# Exchange time and slab length

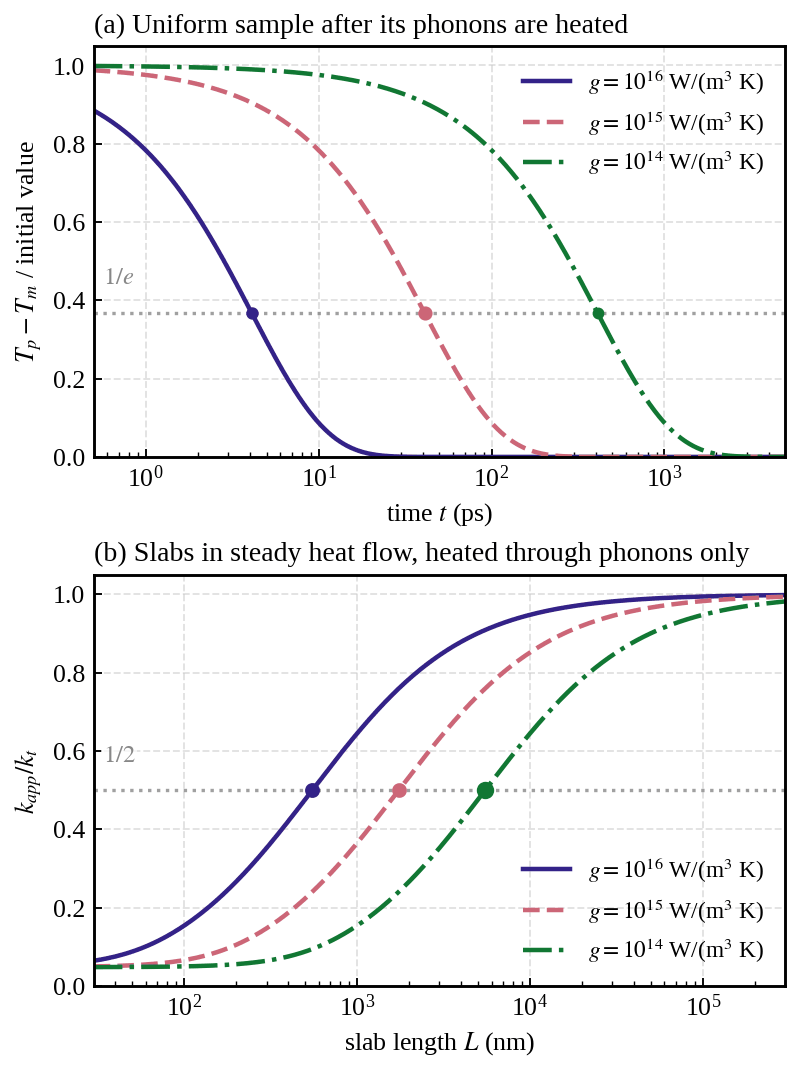

The model describes a magnetic crystal in which heat travels by lattice vibrations (phonons) and spin waves (magnons), each with its own temperature, $T_p$ and $T_m$. They exchange heat with strength $g$. The inputs are rough values for a ladder cuprate near room temperature. In (b), $k_{app}$ is the conductivity inferred from the phonon temperature drop, and $k_t$ is that of both carriers together.

**1. What does the flat left end of the green curve in (b) reveal?**

In so short a slab, heat entering through the phonons has almost no room to pass to the magnons. The phonons conduct nearly alone, so the curve's height there is their share of $k_t$. It is about one twentieth, so magnons conduct roughly twenty times better.

**2. Follow the dots from blue to green in both panels. How are time and length related?**

The dots move two decades in (a), but only one in (b). A hundredfold longer exchange time $\tau$ therefore goes with a tenfold greater half-recovery length $L_{1/2}$:

$$L_{1/2}\propto\sqrt{\tau}.$$

**3. Why a square root?**

Heat spreads by diffusion, covering a distance proportional to the square root of the time available. Weaker exchange gives it longer to spread before the two temperatures converge. With the conductivities and heat capacities fixed, $L_{1/2}$ is a fixed multiple of that distance.

**4. Suppose a timing experiment gave $\tau=0.4$ ms. What would steady heat flow show in a 1 mm crystal?**

This time is about $10^6$ times that at the green dot in (a), so all lengths in (b) grow by $\sqrt{10^6}=10^3$. The curve keeps its shape and shifts right by three decades. The 1 mm crystal then matches a 1 µm slab on the green curve: read its height at $10^3$ nm. More than four fifths of the full conductivity would seem to be missing, provided that the contacts pass no heat directly to magnons. A stopwatch result can thus be tested with steady thermometers.